\section*{Finite beams in the inverse-radius disc scan: a two-beamlet model}

Wafers mounted on a spinning disc are implanted by sweeping the beam radially across the disc. If the radial speed is inversely proportional to the radius of the nominal beam centre, a fully overscanned beam of finite size that is mirror-symmetric about the tangential line through its nominal centre gives a uniform dose. Two beamlets suffice to show this and to give the effect of a centroid error in closed form.

\subsection*{Premises}

The beam travels parallel to the spin axis, with a fixed profile and a constant current $I$ of ions of charge $e$. Ions stay where they land. The dose $D(r)$ is the number of ions per unit area, averaged around the circle of radius $r$ about the axis.

In a non-rotating frame with its origin on the axis, the nominal beam centre is at $(R,0)$. A beamlet, a thin pencil of ions with offset $(x,y)$, is at $(R+x,y)$. Positive $x$ points outward, and the beam height is measured along $y$. One pass takes $R$ from $R_1>0$ to $R_2$ according to
\begin{equation}\label{eq:scan}
\frac{dR}{dt}=\frac{K}{R},\qquad t=\frac{R^2-R_1^2}{2K},
\end{equation}
with constant $K>0$. We call the radius $r$ fully overscanned if every beamlet satisfies
\begin{equation}\label{eq:over}
R_1+x>0,\qquad \sqrt{(R_1+x)^2+y^2}<r<\sqrt{(R_2+x)^2+y^2}.
\end{equation}
Each beamlet then moves steadily outward and crosses the circle once, and $|y|<r$.

\subsection*{One beamlet}

A beamlet lands at radius $r$ when $R=s-x$, where $s=\sqrt{r^2-y^2}$, so $dR/dr=r/s$. By Eq.~\eqref{eq:scan} it spends the time $dt=R\,dR/K$ in a ring of area $2\pi r\,dr$. If it carries the fraction $w$ of the current, its dose per pass is
\begin{equation}\label{eq:one}
\frac{wI}{2\pi e r}\,\frac{s-x}{K}\,\frac{r}{s}
=wD_0\left(1-\frac{x}{\sqrt{r^2-y^2}}\right),
\qquad D_0=\frac{I}{2\pi eK}.
\end{equation}
A purely tangential offset has no effect: the scan speed at the crossing is $r/s$ times $K/r$, but the landing radius changes at $s/r$ times the scan speed. A radial offset gives an error linear in $x$.

\subsection*{Two beamlets}

By Eq.~\eqref{eq:one}, a single beamlet with $x\neq0$ gives a dose that varies with $r$, so a cancellation needs at least two. Place two beamlets, each with $w=1/2$, at $(x_0+a,\,b)$ and $(x_0-a,\,-b)$. This beam has width $2a$, height $2b$ and radial centroid error $x_0$. Both beamlets have the same $s$, and the relative dose error $\delta=D/D_0-1$ is
\begin{equation}\label{eq:two}
\delta(r)=-\frac{(x_0+a)+(x_0-a)}{2\sqrt{r^2-b^2}}
=-\frac{x_0}{\sqrt{r^2-b^2}}.
\end{equation}
The width drops out. For $x_0=0$ the deficit of the outer beamlet cancels the excess of the inner one at every overscanned radius, whatever $a$ and $b$ are.

\subsection*{Comparison with the general theorem}

For a current profile $p(x,y)$ normalised to one, adding the contributions \eqref{eq:one} gives
\begin{equation}\label{eq:gen}
\delta(r)=-\iint \frac{x\,p(x,y)}{\sqrt{r^2-y^2}}\,dx\,dy .
\end{equation}
If $p(-x,y)=p(x,y)$, the integrand is odd in $x$ and $\delta=0$: the profile splits into pairs that cancel as the two beamlets do. In particular, a centred, radially symmetric beam gives an exactly uniform dose at any size that satisfies Eq.~\eqref{eq:over}.

Shifting a profile with $p(-x,y)=p(x,y)$ radially by $x_0$ leaves
\begin{equation}\label{eq:shift}
\delta(r)=-x_0\left\langle\frac{1}{\sqrt{r^2-y^2}}\right\rangle
=-\frac{x_0}{r}\left(1+\frac{\langle y^2\rangle}{2r^2}+\cdots\right),
\end{equation}
where the brackets denote the average over $p$. If the profile lies within $|y|\le b<r$, the quantity averaged lies between $1/r$ and $1/\sqrt{r^2-b^2}$, so
\begin{equation}\label{eq:bound}
\frac{|x_0|}{r}\le|\delta(r)|\le\frac{|x_0|}{\sqrt{r^2-b^2}} .
\end{equation}
The two-beamlet model attains the upper bound. It is the worst case for shifted symmetric beams within that height.

A vanishing radial centroid does not by itself ensure uniformity. Two equal beamlets at $(a,b)$ and $(-a,0)$ have $\langle x\rangle=0$ but different values of $s$, and give
\begin{equation}\label{eq:skew}
\delta(r)=-\frac{a}{2}\left(\frac{1}{\sqrt{r^2-b^2}}-\frac{1}{r}\right).
\end{equation}

\subsection*{Numbers}

Take an As$^+$ beam of height $2b=60$~mm and wafers of diameter 300~mm. The assumed parameters of the model are: wafer centres at radius 600~mm, $a=20$~mm, $x_0=3$~mm, $I=10$~mA, $R_1=400$~mm, $R_2=800$~mm, and a scan speed of 50~mm/s at $R=600$~mm. Then $K=300$~cm$^2$/s, a pass lasts 8~s, and $D_0=3.31 \times 10^{13}$~cm$^{-2}$.

For comparison, take a uniformly filled round beam of radius $b$, shifted by the same $x_0$. Its distribution in $y$, to be used in Eq.~\eqref{eq:shift}, is $2\sqrt{b^2-y^2}/(\pi b^2)$.

All these beams have $|x|\le x_0+b<R_1$ and $|y|\le b$. Every beamlet therefore starts at a radius of at most 434.0~mm and ends at one of at least 767~mm. The wafers span 450 to 750~mm, so Eq.~\eqref{eq:over} holds across them.

The table lists dose errors in percent. The second column is the error of each beamlet of the centred pair, relative to its share $D_0/2$, with the upper sign for the outer one. The last three columns are for $x_0=3$~mm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (mm) & Each beamlet, $x_0=0$ & Two beamlets & Round beam & $-x_0/r$ \\
\hline
450 & $\mp 4.45$ & $-0.6682$ & $-0.6670$ & $-0.6667$ \\
600 & $\mp 3.34$ & $-0.5006$ & $-0.5002$ & $-0.5000$ \\
750 & $\mp 2.67$ & $-0.4003$ & $-0.4001$ & $-0.4000$ \\
\hline
\end{tabular}
\end{center}

The outward centroid error underdoses the whole wafer, most strongly at its inner edge. In the two-beamlet model the dose rises by 0.268\,\% of $D_0$ from the inner to the outer edge. At the inner edge, $|\delta|$ exceeds $x_0/r$ by 0.223\,\% of that value. The round beam, with $\langle y^2\rangle=b^2/4$ in place of $b^2$, shows about a quarter of this excess. The unsymmetric pair of Eq.~\eqref{eq:skew} gives $\delta=-0.0050\,\%$ at the same edge, although its radial centroid error is zero.

The errors of the inner and outer beamlets of the centred pair are mirror images, so they cancel at every radius. The figure shows them across the wafer, each relative to its share $D_0/2$, for $a=20$~mm and $b=30$~mm. Shifting the pair outward by $x_0=3$~mm leaves the underdose of Eq.~\eqref{eq:two}, with $\delta$ running from $-0.67\,\%$ at the inner edge to $-0.40\,\%$ at the outer edge.

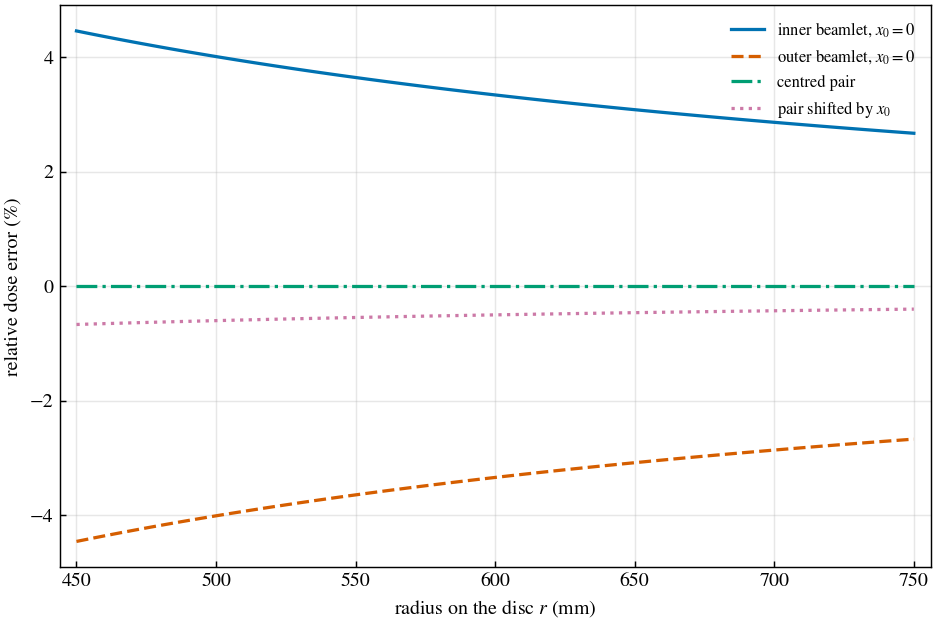

